# Anneal time for first-order removal of trapped defects

**Student:** A block copolymer film has been annealed into lines, and isolated defects remain trapped in it. I want the anneal time that lowers their density from $n_0$ to $n_t$, with $0<n_t<n_0$. The proposed answer is

$$t=t_0\,e^{F_b/kT}\,\ln\frac{n_0}{n_t}.$$

I can see an Arrhenius factor and a logarithm, but I don't see what has been assumed.

**Lecturer:** Let us fix the notation first. Density means number per film area, $k$ is Boltzmann's constant, $T$ is the absolute anneal temperature, and $\Gamma$ will be the removal rate of one defect. The premises are these.

1. The defects are isolated: the fate of one does not depend on the others.
2. All of them are of one kind, with the same barrier $F_b$ and the same attempt time $t_0$.
3. Each defect makes attempts to escape at random moments. The attempts form a Poisson process with mean rate $1/t_0$.
4. At each attempt the defect's configuration is an independent draw from the Boltzmann distribution over its trapped basin. The attempt succeeds if the draw lies in the barrier region, which is a part of that basin.
5. A success removes the defect, and no new defects form.
6. Temperature, barrier and attempt time stay constant during the anneal.

## From the barrier to a probability

**Student:** Premise 4 speaks of configurations, but the formula contains a free energy. How do you get from one to the other?

**Lecturer:** Through the partition function. Let $Z_w$ be the sum of $e^{-E/kT}$ over all configurations of the trapped basin, and $Z_b$ the same sum over the barrier region alone. The Boltzmann probability that a draw lies in the barrier region is

$$p=\frac{Z_b}{Z_w}.$$

The free energies of the two sets are $F=-kT\ln Z$ with the matching $Z$. Define the barrier as their difference:

$$F_b=-kT\ln Z_b+kT\ln Z_w=-kT\ln\frac{Z_b}{Z_w}.$$

Solving for the ratio gives

$$p=e^{-F_b/kT}.$$

**Student:** Then why not use the energy of the barrier and forget the free energy?

**Lecturer:** Because $Z_b$ and $Z_w$ count configurations as well as weighting them. Suppose there are $W_b$ barrier configurations, all of energy $E_b$. Let $E_w$ be the mean energy of the whole basin, barrier region included, and define the effective number $W_w$ of its configurations by $Z_w=W_we^{-E_w/kT}$. Then

$$p=\frac{W_b}{W_w}\,e^{-(E_b-E_w)/kT}.$$

Comparison with $p=e^{-F_b/kT}$ gives

$$F_b=E_b-E_w-kT\ln\frac{W_b}{W_w}.$$

The last term is the entropy part of $F_b$. Putting the ratio $W_b/W_w$ into $t_0$ as well would count it twice.

**Student:** I have heard of a defect's free energy as its excess over the perfect pattern. Is that $F_b$?

**Lecturer:** No. Call that excess $\Delta F$. It compares the trapped basin with the defect-free state, whereas $F_b$ compares the barrier region with the trapped basin. The sums $Z_b$ and $Z_w$ contain no configuration of the defect-free state, so changing $\Delta F$ at fixed $F_b$ leaves $p$ unchanged. A strong preference for the perfect pattern does not by itself shorten the anneal.

## From a probability to a rate

**Student:** A defect that has failed many times should be due for a success. Doesn't its chance improve?

**Lecturer:** The draws are independent, so the next attempt has the same probability $p$ whatever came before. Now compute the chance $S(t)$ that a defect survives to time $t$. The number $m$ of attempts in that time follows the Poisson distribution with mean $t/t_0$:

$$P_m=e^{-t/t_0}\,\frac{(t/t_0)^m}{m!}.$$

Surviving $m$ attempts means failing in every one, which has probability $(1-p)^m$. Sum over all possible $m$:

$$S(t)=\sum_{m=0}^{\infty}e^{-t/t_0}\frac{(t/t_0)^m}{m!}(1-p)^m
=e^{-t/t_0}\sum_{m=0}^{\infty}\frac{\left[(1-p)\,t/t_0\right]^m}{m!}.$$

The last sum is the exponential series, so

$$S(t)=e^{-t/t_0}\,e^{(1-p)t/t_0}=e^{-pt/t_0}.$$

Hence

$$S(t)=e^{-\Gamma t},\qquad \Gamma=\frac{p}{t_0}=\frac{1}{t_0}\,e^{-F_b/kT}.$$

**Student:** You needed random attempt times to get that. Suppose the attempts come like clockwork, one every $t_0$.

**Lecturer:** Then the survival after $m$ attempts is $(1-p)^m$. Setting it equal to $n_t/n_0$ and treating $m$ as continuous gives the time

$$t_{\rm reg}=t_0\,\frac{\ln(n_0/n_t)}{-\ln(1-p)}.$$

For $0<p<1$ the logarithm has the series $-\ln(1-p)=p+p^2/2+p^3/3+\dots$. Dropping all terms after the first gives a lower bound. Replacing every denominator by 1 gives a geometric series as an upper bound:

$$p<-\ln(1-p)<\frac{p}{1-p}.$$

Therefore $t_{\rm reg}$ lies between $(1-p)$ times and 1 times $t_0\ln(n_0/n_t)/p$. Rounding $m$ up to a whole number adds less than one $t_0$. The clockwork model thus approaches the same time as $p$ tends to zero.

**Student:** A second objection. A configuration at the top of the barrier may slide back into the trap. You counted every arrival at the top as a removal.

**Lecturer:** Give each arrival a probability $q$ of going on to the defect-free state, independent of everything before, and let $t_a$ be the mean time between attempts. One attempt then removes the defect with probability $qp$. The same Poisson sum, with $qp$ in place of $p$, gives

$$\Gamma=\frac{qp}{t_a}=\frac{p}{t_a/q}.$$

The form is unchanged if $t_0$ is read as $t_a/q$. With $q=1/2$, the effective attempt time is twice the interval between attempts.

## From one defect to a density

**Student:** So far you have one defect and a probability. I asked about a density.

**Lecturer:** Take an area $A$ that starts with $N_0=n_0A$ defects. Each is still present at time $t$ with probability $S(t)$. The expected number of survivors is the sum of these probabilities, $N_0S(t)$. Dividing by $A$ gives the expected density

$$n(t)=n_0\,e^{-\Gamma t}.$$

Its derivative is

$$\frac{dn}{dt}=-\Gamma n.$$

The removal rate is proportional to the first power of the density, which is what first-order means here.

**Student:** Where did isolation enter? Expected values add even for dependent events.

**Lecturer:** They do, and the addition alone doesn't need independence. Isolation entered earlier: it keeps $p$ and $t_0$, and with them $\Gamma$, from depending on how many neighbours are left. If a defect had to meet a partner, with a removal rate $\Gamma=\kappa n$ for some constant $\kappa$, the density would obey $dn/dt=-\kappa n^2$. Separating variables would then give

$$t=\frac{1}{\kappa}\left(\frac{1}{n_t}-\frac{1}{n_0}\right),$$

which has no logarithm.

**Student:** Good. Finish the first-order case.

**Lecturer:** Set $n(t)=n_t$ and divide by $n_0$:

$$\frac{n_t}{n_0}=e^{-\Gamma t}.$$

Both sides are positive, so take logarithms and change the sign:

$$\Gamma t=\ln\frac{n_0}{n_t}.$$

Insert $\Gamma=e^{-F_b/kT}/t_0$:

$$\boxed{\,t=t_0\,e^{F_b/kT}\,\ln\frac{n_0}{n_t}\,}$$

Since $n_t<n_0$, the logarithm is positive, and so is the time.

**Student:** Why isn't $t_0e^{F_b/kT}$ enough? That is the time one defect needs.

**Lecturer:** It is the mean time one defect needs. The probability density of removal at time $t$ is $-dS/dt$, and integration by parts gives the mean lifetime

$$\tau=\int_0^\infty t\left(-\frac{dS}{dt}\right)dt=\int_0^\infty e^{-\Gamma t}\,dt=\frac{1}{\Gamma}=t_0\,e^{F_b/kT}.$$

After one mean lifetime the fraction $1/e$ of the defects is still there. The logarithm counts how many lifetimes the target requires. Each further tenfold reduction adds the same time, $\tau\ln 10$.

**Student:** And when the time is up, do I find the density $n_t$ on the film?

**Lecturer:** You find it on average. Premise 1 also makes the survivals statistically independent, and now that matters. Describe each defect by a variable that is 1 if it survives and 0 if it doesn't. Its mean is $S$, the mean of its square is also $S$, and its variance is $S-S^2$. Variances of independent variables add, so the number of survivors has variance $N_0S(1-S)$. Its standard deviation divided by its mean is

$$\delta=\sqrt{\frac{1-S}{N_0S}},\qquad S=\frac{n_t}{n_0}.$$

The denominator $N_0S=n_tA$ is the expected number of survivors. At fixed $S$, a fourfold area halves the relative spread.

## What "negligible reverse rate" has to mean

**Student:** Premise 5 worries me. Thermal agitation can also make defects. Is it enough that creation is slower than removal at the start?

**Lecturer:** No, and we can derive the right condition. Let new defects of the same kind appear at a constant rate $g$ per area. Those created between $s$ and $s+ds$ number $g\,ds$ per area, and the fraction $e^{-\Gamma(t-s)}$ of them is left at time $t$. Add these to the survivors of the original population:

$$n(t)=n_0e^{-\Gamma t}+\int_0^t g\,e^{-\Gamma(t-s)}\,ds
=n_0e^{-\Gamma t}+\frac{g}{\Gamma}\left(1-e^{-\Gamma t}\right).$$

With $n_e=g/\Gamma$ this becomes

$$n(t)=n_e+(n_0-n_e)\,e^{-\Gamma t}.$$

For $n_e<n_t$ the target is reached at

$$t_g=\frac{1}{\Gamma}\ln\frac{n_0-n_e}{n_t-n_e}.$$

When $n_e$ tends to zero, $t_g$ tends to the boxed result. If $n_e\ge n_t$, no finite anneal starting from $n_0>n_t$ reaches the target: for $n_0>n_e$ the density stays above $n_e$, and for $n_0\le n_e$ it does not fall.

**Student:** So creation has to be compared with removal at the end of the anneal.

**Lecturer:** Yes, because the removal rate per area falls to $\Gamma n_t$ there. We can turn this into a tolerance. Factor $n_0$ and $n_t$ out of the logarithm:

$$t_g-t=\frac{1}{\Gamma}\left[\ln\left(1-\frac{n_e}{n_0}\right)-\ln\left(1-\frac{n_e}{n_t}\right)\right]
\le-\frac{1}{\Gamma}\ln\left(1-\frac{n_e}{n_t}\right).$$

The inequality holds because the first logarithm is not positive. Let the permitted lengthening be a fraction $\varepsilon$ of $t$. It is sufficient that

$$-\ln\left(1-\frac{n_e}{n_t}\right)\le\varepsilon\ln\frac{n_0}{n_t}.$$

Exponentiate, solve for $n_e$, and use $g=\Gamma n_e$:

$$g\le g_{\max}=\Gamma n_t\left[1-\left(\frac{n_t}{n_0}\right)^{\varepsilon}\right].$$

This gives "negligible" a definite meaning once $\varepsilon$ has been chosen.

## Unequal barriers and changing temperature

**Student:** A film may hold several kinds of defect. Can I insert the average barrier?

**Lecturer:** The derivation doesn't permit that. Let kind $i$ start at density $n_i$ and have the rate $\Gamma_i$. The expected densities add:

$$n(t)=\sum_i n_i\,e^{-\Gamma_i t}.$$

Every term is positive, so the total is at least as large as any one term. To bring the total down to $n_t$, the time must therefore satisfy

$$t\ge\frac{1}{\Gamma_j}\ln\frac{n_j}{n_t}$$

for every kind $j$. A small population with a high barrier can set the anneal time, provided its initial density exceeds $n_t$.

**Student:** And if the oven goes through several temperatures?

**Lecturer:** Split the anneal into steps of duration $t_i$ with constant rates $\Gamma_i$, this time for one kind of defect. Survival through all steps is the product of the factors $e^{-\Gamma_it_i}$, so the condition for the target is

$$\sum_i\Gamma_it_i=\ln\frac{n_0}{n_t}.$$

Each step contributes its duration measured in the mean lifetime that belongs to its temperature.

**Student:** Suppose I'm told that the barrier is a certain number of $kT$. If I heat the film, does that number stay the same?

**Lecturer:** It is the ratio $F_b/kT$ at the stated anneal temperature. To see what heating does, add the premise that $F_b$ and $t_0$ do not depend on $T$. At fixed $n_0$ and $n_t$,

$$\ln t=\ln t_0+\frac{F_b}{kT}+\ln\ln\frac{n_0}{n_t},
\qquad
\frac{d\ln t}{d\ln T}=-\frac{F_b}{kT}.$$

The ratio falls on heating, and the anneal time falls with it. The higher the ratio, the steeper the response.

## Numerical illustration: a barrier of 30 kT

**Student:** Then let me try a model high-χ copolymer. The barrier is 30 $kT$ at the anneal temperature. I want to go from 10000 to 0.01 defects per cm². What do I use for $t_0$?

**Lecturer:** Use an assumed attempt time of 10⁻⁶ s. The times we obtain belong to this model, and they scale in proportion to that assumption.

**Student:** The success probability per attempt is $p=e^{-F_b/kT}=$ 9.36 × 10⁻¹⁴. The mean lifetime is

$$\tau=t_0e^{F_b/kT},$$

which comes to 1.07 × 10⁷ s, or 124 days. The logarithm $\ln(n_0/n_t)$ is 13.8. Their product is the anneal time:

**$t$ = 1.48 × 10⁸ s, or 1710 days.**

That is far beyond the 600 s I had planned for the anneal.

**Lecturer:** The formula also tells you what your planned anneal would do. It removes the fraction $1-e^{-\Gamma t}$ of the defects, here 5.61 × 10⁻⁵. To reach the target in that time with the same $t_0$, solve the boxed result for the barrier:

$$\frac{F_b}{kT}=\ln\frac{t}{t_0\ln(n_0/n_t)}.$$

The ratio would have to be 17.6.

The anneal time $t$ is plotted on a logarithmic scale against the ratio $F_b/kT$, at fixed $t_0$ = 10⁻⁶ s and $n_0$ = 10000 per cm², for our target density and for a mere tenfold reduction. The curve for our target meets the planned 600 s at the ratio 17.6. Relaxing the target shifts the line down by the same factor at every barrier, whereas the barrier itself changes the time by many powers of ten.

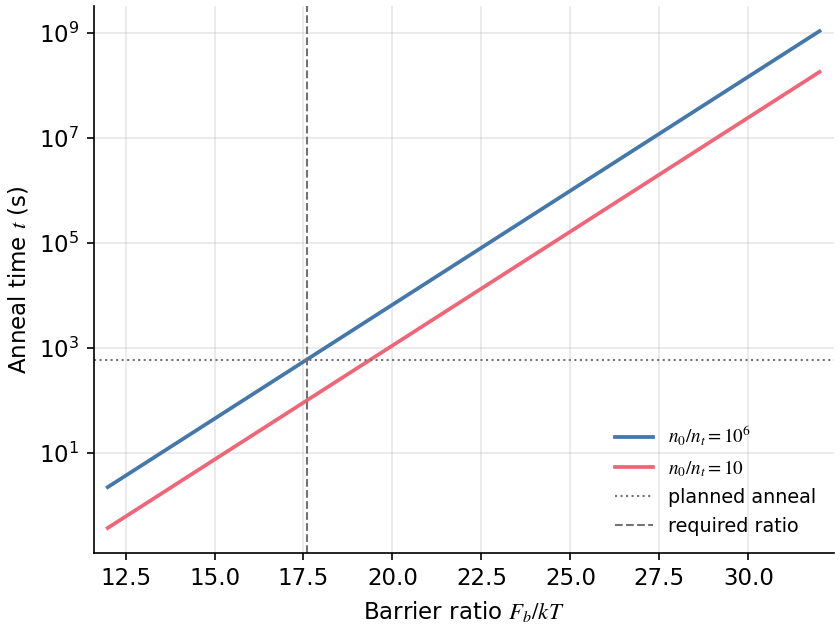

**Student:** And the two checks, creation and scatter?

**Lecturer:** For a permitted lengthening of 1 percent, it is sufficient that the creation rate does not exceed $g_{\max}=$ 1.21 × 10⁻¹⁰ per cm² and second. On a film area of 700 cm², the full anneal leaves 7 defects on average, with a relative standard deviation of 37.8 percent. The calculated anneal time therefore meets the density target as an expected value, while the count on a single film scatters around it.